# Contact resistivity from the decay length under a long contact

Dear colleague,

The potential under a long contact decays over a length that contains both the contact resistivity and the thickness of the layer. Four potentials, a sheet resistance and a thickness therefore suffice to find the contact resistivity. Below I set the problem with numbers, derive the inversion and follow the errors through it.

## The data

The system is a model of a Ti-based contact on an n-type 4H-SiC epilayer. All readings were made up for this exercise and rounded as data are; the results belong to the model.

The layer has thickness $t$ = 1000 ± 20 nm. Its sheet resistance, taken beside the contact, is $R_s$ = 198 ± 2 Ω per square. The contact is 12000 nm long, and the layer ends in an insulating edge at the contact's far end. Current enters under the near edge, $x=0$. On a cleaved face, along the bottom of the layer, the potential $V$ relative to the metal reads:

| $x$ (nm) | $V$ (mV) |
|---:|---:|
| 2000 | 20.2 |
| 3000 | 7.65 |
| 4000 | 3.01 |
| 5000 | 1.14 |

Each potential has a relative standard uncertainty of 2 percent. The errors of the potentials, of $t$ and of $R_s$ are independent, and errors in $x$ are left out of the model. Wanted are the resistivity $\rho$ of the layer and the contact resistivity $\rho_c$, with their uncertainties.

## What the layer does under the metal

I use these premises:

- The layer is uniform and isotropic, with the same $\rho$ and $t$ under the contact as beside it, so $\rho=R_s t$.
- No current crosses the bottom of the layer or the cleaved face.
- Nothing varies along the width of the contact.
- The metal is an equipotential, taken as zero.
- The interface is ohmic: the current density into the metal is the local potential of the layer's top divided by $\rho_c$.

Let $y$ run upwards from the bottom, $y=0$, to the interface, $y=t$. In the steady state the potential $\phi$ obeys Laplace's equation. A solution that decays along $x$ and has no vertical current at the bottom is

$$\phi = A\,e^{-kx}\cos(ky).$$

At the interface, Ohm's law in the layer must supply the current that the contact takes:

$$-\frac{1}{\rho}\frac{\partial\phi}{\partial y}\bigg|_{y=t}=\frac{\phi(x,t)}{\rho_c}
\quad\Longrightarrow\quad
\frac{k}{\rho}\sin(kt)=\frac{\cos(kt)}{\rho_c}.$$

Multiplication by $\rho t/\cos(kt)$ gives the condition for the decay constants,

$$u\tan u=\beta,\qquad u=kt,\qquad \beta=\frac{\rho t}{\rho_c}.$$

For $0<u<\pi/2$ the left side rises steadily from zero to infinity, since its derivative $\tan u+u/\cos^2u$ is positive. There is thus one root in this interval for every positive $\beta$, and it belongs to the slowest decay. Between $\pi/2$ and $\pi$ the tangent is negative and there is no root. The second root lies between $\pi$ and $3\pi/2$.

I call the slowest decay length $\lambda=1/k=t/u$. The transfer length of the thin-layer model is

$$L_T=\sqrt{\frac{\rho_c}{R_s}}=\sqrt{\frac{\rho_c t}{\rho}},\qquad \beta=\frac{t^2}{L_T^2}.$$

Two limits show how $\lambda$ and $L_T$ are related. For small $\beta$, the expansion $u\tan u=u^2+u^4/3+\dots$ gives $u=\sqrt\beta\,(1-\beta/6+\dots)$, hence

$$\lambda=L_T+\frac{t^2}{6L_T}+O\!\left(\frac{t^4}{L_T^3}\right).$$

For $\rho_c\to0$ at fixed $\rho$ and $t$, $\beta$ grows without bound and $u\to\pi/2$, so

$$\lambda\to\frac{2t}{\pi}.$$

The decay length thus has a floor set by the thickness, while $L_T$ goes to zero.

## From the potentials to the decay length

At fixed depth, the factor $\cos(ky)$ is the same for all readings. If the slowest mode stands alone, $\ln V$ is therefore a straight line in $x$ with slope $-k$. Equal relative errors in $V$ are, to first order, equal absolute errors in $\ln V$, so the points have equal weight. With $\bar x$ the mean position and $V_0$ any fixed reference voltage, least squares gives

$$k=-\frac{\sum_i(x_i-\bar x)\ln(V_i/V_0)}{S},\qquad S=\sum_i(x_i-\bar x)^2.$$

If $s$ is the relative uncertainty of one potential, the independent errors add in squares:

$$\sigma_k^2=\frac{\sum_i(x_i-\bar x)^2s^2}{S^2}=\frac{s^2}{S}
\quad\Longrightarrow\quad \sigma_k=\frac{s}{\sqrt S}.$$

Since $\lambda=1/k$, its relative uncertainty is $\sigma_k/k$, again to first order. Your table yields

$\lambda$ = 1046 ± 10 nm.

The largest deviation of a point from the line is 1.1 percent in $V$, which is less than the stated uncertainty of one reading. The floor $2t/\pi$ is 637 nm. The measured length lies above it, as a positive $\rho_c$ requires.

## The inversion

The condition for $u$ needs a numerical root when $\rho_c$ is given and $\lambda$ is sought. In your direction it can be solved in closed form. With $k=1/\lambda$ and $\rho=R_s t$,

$$\boxed{\rho_c=R_s\,t\,\lambda\cot\!\left(\frac{t}{\lambda}\right)}$$

For $\lambda>2t/\pi$ the cotangent is positive, and the data determine one value of $\rho_c$. The numbers give

- $\rho$ = 19.8 ± 0.4 mΩ cm,
- $\rho_c$ = 1.46 ± 0.05 μΩ cm².

The uncertainty of $\rho$ follows from the product $R_s t$; that of $\rho_c$ is derived in the next section.

If you had set $\lambda=L_T$, you would have found $R_s\lambda^2$ = 2.17 μΩ cm², which is 1.48 times the inferred $\rho_c$. The series $u\cot u=1-u^2/3-u^4/45-\dots$ shows where the excess comes from:

$$\rho_c=R_s\left(\lambda^2-\frac{t^2}{3}-\frac{t^4}{45\lambda^2}-\dots\right).$$

To leading order the thin-layer formula returns $\rho_c+\rho t/3$: the vertical path through the layer is counted as part of the interface. Subtracting the term $t^2/3$ alone gives 1.51 μΩ cm².

Compared with the boxed formula, the thin-layer formula $R_s\lambda^2$ gives too large a $\rho_c$ at every decay length plotted, with $R_s$ = 198 Ω per square and $t$ = 1000 nm held fixed. Towards the floor $2t/\pi$ the boxed result goes to zero, while the thin-layer value stays finite. Subtracting $t^2/3$ removes most of the excess over the whole range.

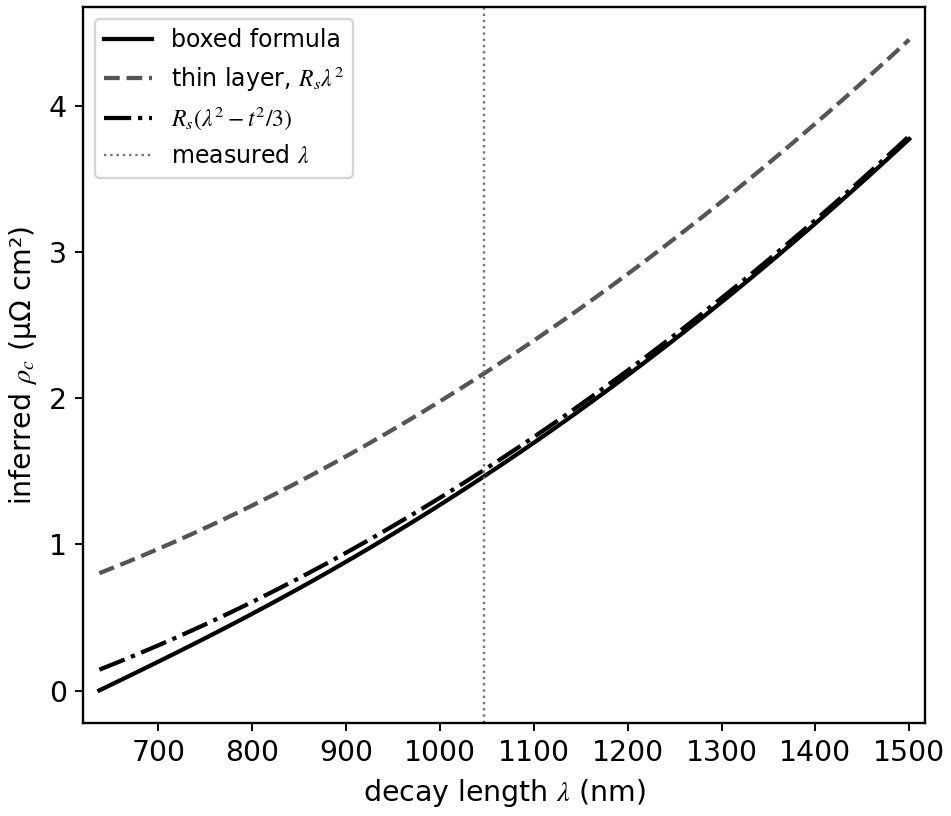

As a check in the forward direction, the inferred values give $L_T$ = 860 nm and $\beta$ = 1.35. The two-term formula $L_T+t^2/(6L_T)$ then predicts 1054 nm, while the full condition returns the measured 1046 nm.

## How the errors carry through

Take the logarithm of the boxed formula and differentiate. The derivative of $\ln\cot u$ is $-2/\sin 2u$, and $\delta u/u=\delta t/t-\delta\lambda/\lambda$. With

$$g=\frac{2u}{\sin 2u}$$

the result is

$$\frac{\delta\rho_c}{\rho_c}=\frac{\delta R_s}{R_s}-(g-1)\frac{\delta t}{t}+(g+1)\frac{\delta\lambda}{\lambda}.$$

Because $\sin 2u<2u$, $g$ exceeds 1. An overestimated thickness therefore lowers the inferred $\rho_c$, although it raises the inferred $\rho$. For a thin layer $g\to1$: the thickness drops out and the factor for $\lambda$ becomes 2, as $\rho_c=R_sL_T^2$ demands.

Here $g$ = 2.03. The three independent parts are:

| source | relative uncertainty (percent) | size of factor | part in $\rho_c$ (percent) |
|---|---:|---:|---:|
| $R_s$ | 1.01 | 1 | 1.01 |
| $t$ | 2.00 | 1.03 | 2.06 |
| $\lambda$ | 0.94 | 3.03 | 2.83 |

Their squares add to a total of 3.6 percent. The decay length contributes most, though its own relative uncertainty is the smallest of the three.

## Was the slowest mode alone?

Two departures from a single exponential can be estimated from the inferred parameters.

The first comes from the far end. There the insulating edge turns $e^{-kx}$ into a multiple of $\cosh k(L-x)$, where $L$ is the contact length. Relative to the decaying part, the added part is $e^{-2k(L-x)}$. At the last reading this is 1.5 × 10⁻⁶.

The second comes from the near edge, where faster modes are also excited. Let $u_2$ be the second root of $u\tan u=\beta$. At the bottom of the layer, the second mode relative to the first is

$$q(x)=a\,e^{-(u_2-u)x/t},$$

where $a$ is their amplitude ratio at $x=0$. For an assumed ratio $a$ = 1, with all higher modes absent, $q$ at the first reading is 0.61 percent. Since $\ln(1+q)\approx q$ to first order, the fitted decay constant shifts by

$$\delta k=-\frac{\sum_i(x_i-\bar x)\,q(x_i)}{S},$$

which is 0.21 of $\sigma_k$. In this model edge the shift is thus smaller than the statistical uncertainty. A reading closer to the edge would carry a larger $q$.

## A better contact is harder to measure

Suppose your next contact has one tenth of this $\rho_c$ on the same layer. The condition for $u$ then gives $\lambda$ = 684 nm, closer to the floor, and $g$ rises to 13.7. With the same relative uncertainties of $R_s$, $t$ and $\lambda$, the first-order uncertainty of $\rho_c$ becomes 29 percent. Thickness is now the largest contributor.

The reason appears when the boxed formula is expanded about the floor $\lambda_0=2t/\pi$:

$$\rho_c\approx R_s t^2\,\frac{\lambda-\lambda_0}{\lambda_0}\qquad(\lambda\to\lambda_0).$$

The contact resistivity is then read from a small difference between a measured length and a multiple of the thickness. For the present contact, more precise potentials reduce the largest part of the error; for the better one, measure the thickness first.